# Quantum derivation of the Langevin–Debye orientation of a linear rotor

## 1. Premises and conventions

A gas of polar linear molecules stands in a static, uniform electric field of magnitude $E$ along the $z$ axis. The derivation uses the following premises.

1. Each molecule is a rigid linear rotor without electronic angular momentum. Its field-free Hamiltonian is $H_0=B\,\mathbf J^2/\hbar^2$, where the rotational constant $B$ is an energy.
2. The molecule carries a permanent dipole moment of fixed magnitude $\mu$ along its axis. The angle between the dipole vector and the field is $\theta$, so the interaction is
$$V=-\mu E\cos\theta .$$
Induced dipole moments are set to zero.
3. The molecules are independent and in thermal equilibrium at temperature $T$, with $\beta=1/kT$.
4. The nuclei at the two ends are distinguishable. Every rotational state then has the same nuclear-spin degeneracy, which cancels from thermal averages and is omitted.
5. The orientation $\langle\cos\theta\rangle$ is sought to first order in $E$. The limit of small $E$ is taken before any limit in $T$.

The eigenstates of $H_0$ are the spherical harmonics $|JM\rangle$, with
$$E_J=BJ(J+1),\qquad J=0,1,2,\dots,\qquad M=-J,\dots,J .$$
The field-free partition function is
$$Z_{\rm rot}=\sum_{J=0}^{\infty}(2J+1)\,e^{-\beta BJ(J+1)} .$$

## 2. Matrix elements of the direction cosine

With $m=|M|$ and $u=\cos\theta$, the associated Legendre functions obey the recurrence
$$(2J+1)\,u\,P_J^m=(J-m+1)\,P_{J+1}^m+(J+m)\,P_{J-1}^m .$$
The normalisation factor of the spherical harmonic is
$$N_{Jm}=\left[\frac{2J+1}{4\pi}\,\frac{(J-m)!}{(J+m)!}\right]^{1/2}.$$
The phase is chosen to depend on $M$ alone, so it cancels between states of equal $M$. The coefficient of $|J+1,M\rangle$ in $\cos\theta\,|JM\rangle$ is therefore
$$\frac{J-m+1}{2J+1}\,\frac{N_{Jm}}{N_{J+1,m}}
=\frac{J-m+1}{2J+1}\left[\frac{2J+1}{2J+3}\,\frac{J+1+m}{J+1-m}\right]^{1/2}
=\left[\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}\right]^{1/2}.$$
Define
$$c_{JM}^2=\frac{J^2-M^2}{(2J-1)(2J+1)} .$$
The coefficient just found is $c_{J+1,M}$. Since $\cos\theta$ is Hermitian, the downward element follows from the upward one, and
$$\cos\theta\,|JM\rangle=c_{J+1,M}\,|J+1,M\rangle+c_{JM}\,|J-1,M\rangle .$$
The interaction thus conserves $M$ and changes $J$ by one unit. It has no matrix element between states of the same $J$, so there is no first-order shift and no coupling inside a degenerate level.

The sum of the squared upward elements over the states of level $J$ is needed below. With $\sum_M M^2=J(J+1)(2J+1)/3$,
$$\sum_{M=-J}^{J}c_{J+1,M}^2
=\frac{(J+1)^2-\tfrac13J(J+1)}{2J+3}
=\frac{(J+1)(2J+3)}{3(2J+3)}=\frac{J+1}{3}. \tag{1}$$
Replacing $J$ by $J-1$ gives the corresponding sum for the downward elements. The states $M=\pm J$ have $c_{JM}=0$ and add nothing, so
$$\sum_{M=-J}^{J}c_{JM}^2=\frac J3 . \tag{2}$$

## 3. The partition function to second order in the field

Let $Z(E)=\operatorname{Tr}e^{-\beta(H_0+V)}$. Differentiation under the trace, with the cyclic property of the trace, gives
$$\frac{\partial Z}{\partial E}=\beta\mu\operatorname{Tr}\!\left[\cos\theta\,e^{-\beta(H_0+V)}\right],
\qquad\text{hence}\qquad
\langle\cos\theta\rangle=\frac{1}{\beta\mu}\,\frac{\partial\ln Z}{\partial E}. \tag{3}$$
To first order in $E$, the orientation therefore requires $Z$ to second order.

The Dyson expansion of $e^{-\beta(H_0+V)}$ in powers of $V$ supplies it. Because $|\cos\theta|\le1$, Hölder's inequality for traces bounds the term of order $n$ by $(\beta\mu |E|)^nZ_{\rm rot}/n!$. The series converges for every $E$ and may be differentiated term by term. Terms of odd order vanish, since an odd number of unit steps in $J$ cannot return to the initial state.

The second-order term is
$$Z_2=\int_0^\beta ds_1\int_0^{s_1}ds_2\,
\operatorname{Tr}\!\left[e^{-(\beta-s_1)H_0}Ve^{-(s_1-s_2)H_0}Ve^{-s_2H_0}\right].$$
By cyclicity the trace depends on $t=s_1-s_2$ alone and equals
$$g(t)=\operatorname{Tr}\!\left[e^{-(\beta-t)H_0}Ve^{-tH_0}V\right].$$
The region of integration contributes a weight $\beta-t$ at each $t$. Since $g(t)=g(\beta-t)$, this weight may be replaced by its symmetric part $\beta/2$:
$$Z_2=\int_0^\beta(\beta-t)\,g(t)\,dt=\frac\beta2\int_0^\beta g(t)\,dt .$$
Let $a$ and $b$ label the states $|JM\rangle$. Then
$$Z_2=\frac\beta2\sum_{a,b}|V_{ab}|^2\,
\frac{e^{-\beta E_a}-e^{-\beta E_b}}{E_b-E_a}.$$
Coupled states have different $J$, so no denominator vanishes. The two exponentials can be summed separately because each double sum converges absolutely. Exchanging $a$ and $b$ in the second sum turns it into the first, and
$$Z_2=-\beta\sum_a e^{-\beta E_a}\,W_a,\qquad
W_a=\sum_{b}\frac{|V_{ab}|^2}{E_a-E_b}. \tag{4}$$
The quantity $W_a$ is the second-order energy shift of state $a$.

## 4. Second-order shifts and their sum over $M$

The energy differences to the neighbouring levels are
$$E_J-E_{J-1}=2BJ,\qquad E_J-E_{J+1}=-2B(J+1).$$
For $J>0$ the shift is therefore
$$W_{JM}=\frac{\mu^2E^2}{2B}\left[\frac{c_{JM}^2}{J}-\frac{c_{J+1,M}^2}{J+1}\right]. \tag{5}$$
Over the common denominator $J(J+1)(2J-1)(2J+1)(2J+3)$, the bracket has the numerator
$$(J^2-M^2)(J+1)(2J+3)-\left[(J+1)^2-M^2\right]J(2J-1)
=(2J+1)\left[J(J+1)-3M^2\right].$$
This gives
$$W_{JM}=\frac{\mu^2E^2}{2B}\,
\frac{J(J+1)-3M^2}{J(J+1)(2J-1)(2J+3)},\qquad J>0. \tag{6}$$
The state $J=0$ has an upward neighbour and no downward one. With $c_{10}^2=1/3$,
$$W_{00}=-\frac{\mu^2E^2}{6B}. \tag{7}$$

The individual shifts for $J>0$ have both signs. In $J=1$, for example, the state $M=0$ rises by $\mu^2E^2/10B$, and each of the states $M=\pm1$ falls by $\mu^2E^2/20B$. Their sum is zero. The same holds for every $J>0$, as equations (1), (2) and (5) show:
$$\sum_{M=-J}^{J}W_{JM}
=\frac{\mu^2E^2}{2B}\left[\frac{1}{J}\,\frac J3-\frac{1}{J+1}\,\frac{J+1}{3}\right]=0,\qquad J>0. \tag{8}$$
The coupling to the level below pushes the $M$ states up by a total of $\mu^2E^2/6B$. The coupling to the level above pushes them down by the same total. The ground level lacks the first contribution, which leaves the shift (7).

## 5. The thermal orientation

All states of a level carry the same Boltzmann factor. In equation (4) the levels with $J>0$ therefore drop out by equation (8), and the ground state remains with Boltzmann factor 1:
$$Z(E)=Z_{\rm rot}+\frac{\beta\mu^2E^2}{6B}+O(E^4).$$
Equation (3) then yields
$$\boxed{\;\langle\cos\theta\rangle=\frac{\mu E}{3B\,Z_{\rm rot}}+O(E^3)\;} \tag{9}$$

This has a direct reading in terms of states. The Hellmann–Feynman theorem gives the mean direction cosine in a perturbed state as $-\mu^{-1}\,\partial W_{JM}/\partial E$ to first order in $E$. For $J=0$ this is $\mu E/3B$. For $J>0$ the means cancel in the sum over $M$. Equation (9) is thus the orientation of the ground state multiplied by its population $1/Z_{\rm rot}$.

## 6. Limits of low and high temperature

Let $x=B/kT$.

**Low temperature.** For $x\to\infty$ the partition function is $Z_{\rm rot}=1+3e^{-2x}+O(e^{-6x})$. Hence
$$\langle\cos\theta\rangle=\frac{\mu E}{3B}\left[1-3e^{-2B/kT}+O(e^{-4B/kT})\right]\;\longrightarrow\;\frac{\mu E}{3B}\qquad(T\to0).$$
The linear response stays finite as $T\to0$.

**High temperature.** For $x\to0$ the sum $Z_{\rm rot}=\sum_J f(J)$, with $f(J)=(2J+1)e^{-xJ(J+1)}$, follows from the Euler–Maclaurin formula
$$\sum_{J=0}^\infty f(J)=\int_0^\infty f\,dJ+\frac{f(0)}2-\frac{f'(0)}{12}+\frac{f'''(0)}{720}-\frac{f^{(5)}(0)}{30240}+R .$$
The ingredients are
$$\int_0^\infty f\,dJ=\frac1x,\quad f(0)=1,\quad f'(0)=2-x,\quad f'''(0)=-12x+12x^2-x^3,\quad f^{(5)}(0)=O(x^2).$$
The remainder $R$ is bounded by a constant times $\int_0^\infty|f^{(6)}|\,dJ$. In the variable $s=\sqrt x\,(J+\tfrac12)$,
$$f=2x^{-1/2}e^{x/4}\,s\,e^{-s^2}.$$
Six derivatives contribute a factor $x^3$ and the measure $dJ=x^{-1/2}ds$ a factor $x^{-1/2}$, so $R=O(x^2)$. Collecting terms,
$$Z_{\rm rot}=\frac1x+\left(\frac12-\frac16\right)+\left(\frac1{12}-\frac1{60}\right)x+O(x^2)
=\frac1x+\frac13+\frac x{15}+O(x^2). \tag{10}$$
The reciprocal is
$$\frac1{Z_{\rm rot}}=x\left[1-\frac x3+\left(\frac19-\frac1{15}\right)x^2+O(x^3)\right]
=x\left[1-\frac x3+\frac{2x^2}{45}+O(x^3)\right].$$
Inserted into equation (9), this gives
$$\langle\cos\theta\rangle=\frac{\mu E}{3kT}\left[1-\frac{B}{3kT}+\frac{2}{45}\left(\frac{B}{kT}\right)^2+O\!\left(\frac{B}{kT}\right)^3\right]. \tag{11}$$

The leading term is the classical Langevin–Debye result. Classically, integration over the angular momenta leaves the weight $e^{a\cos\theta}$ per solid angle, with $a=\mu E/kT$. The mean is then
$$\langle\cos\theta\rangle_{\rm cl}=\frac{\int_{-1}^{1}u\,e^{au}\,du}{\int_{-1}^{1}e^{au}\,du}
=\coth a-\frac1a=\frac a3+O(a^3).$$
The leading quantum correction to it is the factor $1-B/3kT$.

The quantum orientation (9) is compared with the classical result $\mu E/3kT$ as a function of $kT/B$, both to first order in $E$ and in units of the ground-state orientation $\mu E/3B$. In these units neither curve depends on $\mu$, $E$ or $B$ separately. Towards low temperature the quantum curve levels off at the ground-state value while the classical one keeps rising as $1/T$, and towards high temperature the two merge.

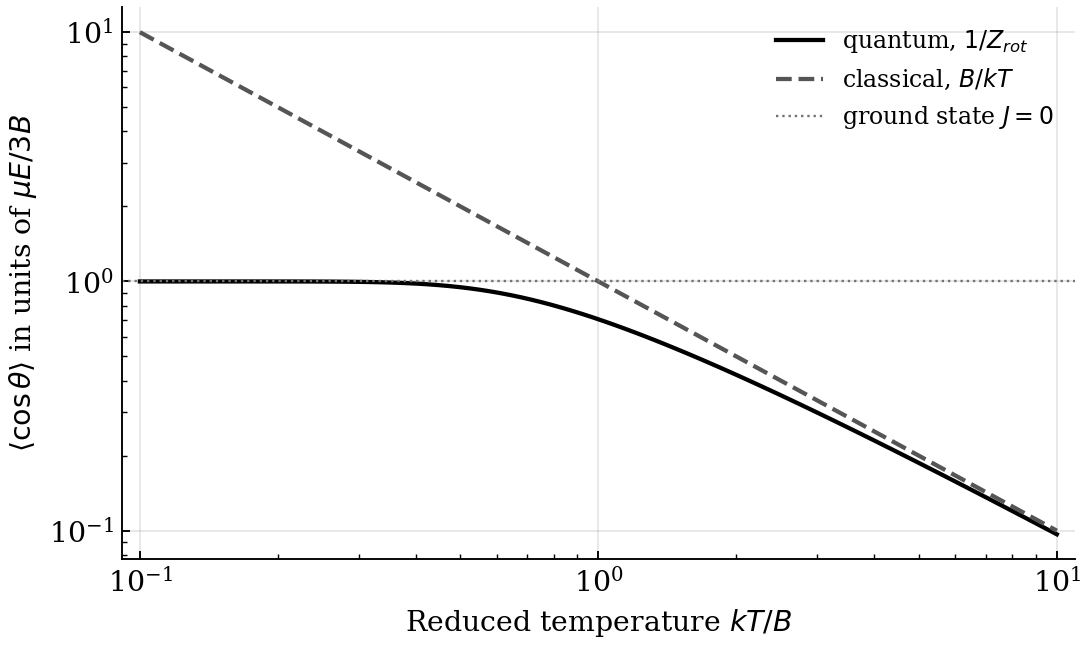

## 7. Orientational part of the static permittivity

Let $n$ be the number of molecules per volume, and let the field acting on each molecule equal the macroscopic field $E$. The polarisation along the field is $P=n\mu\langle\cos\theta\rangle$. In SI units the relative permittivity is $\varepsilon_r=1+P/\varepsilon_0E$, so in the limit of small $E$
$$\varepsilon_r-1=\frac{n\mu^2}{3\varepsilon_0B\,Z_{\rm rot}}
=\frac{n\mu^2}{3\varepsilon_0kT}\,q,\qquad q=\frac{kT}{B\,Z_{\rm rot}}. \tag{12}$$
The factor $q$ is the ratio of the quantum to the classical linear response. By equation (11) it tends to 1 for $kT\gg B$.

## 8. Numerical illustration: a model of hydrogen chloride gas

Hydrogen chloride gas at 300 K and 100000 Pa is represented by a model gas of rigid polar rotors. The model has an assumed rotational constant $B/hc$ of 10 cm$^{-1}$ and an assumed dipole moment of 1 D. The field is 100000 V/m, and the number density follows from the ideal-gas law $n=p/kT$. The results belong to this model.

The thermal energy corresponds to $kT/hc=$ 209 cm$^{-1}$, so $x=B/kT=$ 0.0480. Direct summation of the partition function through $J=$ 60 gives the following values.

| Quantity | Value |
|---|---|
| $Z_{\rm rot}$, direct sum | 21.188 |
| $Z_{\rm rot}$, first three terms of equation (10) | 21.188 |
| Population of $J=0$, $1/Z_{\rm rot}$ | 0.04720 |
| $\langle\cos\theta\rangle$ in $J=0$, $\mu E/3B$ | 5.60 × 10⁻⁴ |
| Thermal $\langle\cos\theta\rangle$, equation (9) | 2.642 × 10⁻⁵ |
| Classical $\mu E/3kT$ | 2.684 × 10⁻⁵ |
| Ratio $q$, direct sum | 0.98412 |
| Ratio to first order, $1-B/3kT$ | 0.98401 |
| Number density $n$ | 2.41 × 10²⁵ m$^{-3}$ |
| Orientational $\varepsilon_r-1$, equation (12) | 0.002403 |

The quantum orientation lies below the classical one by 1.59 percent. The product of the ground-state orientation and the ground-state population reproduces the thermal orientation, and the orientational contribution to the static permittivity of the model gas is $\varepsilon_r-1=$ 0.002403.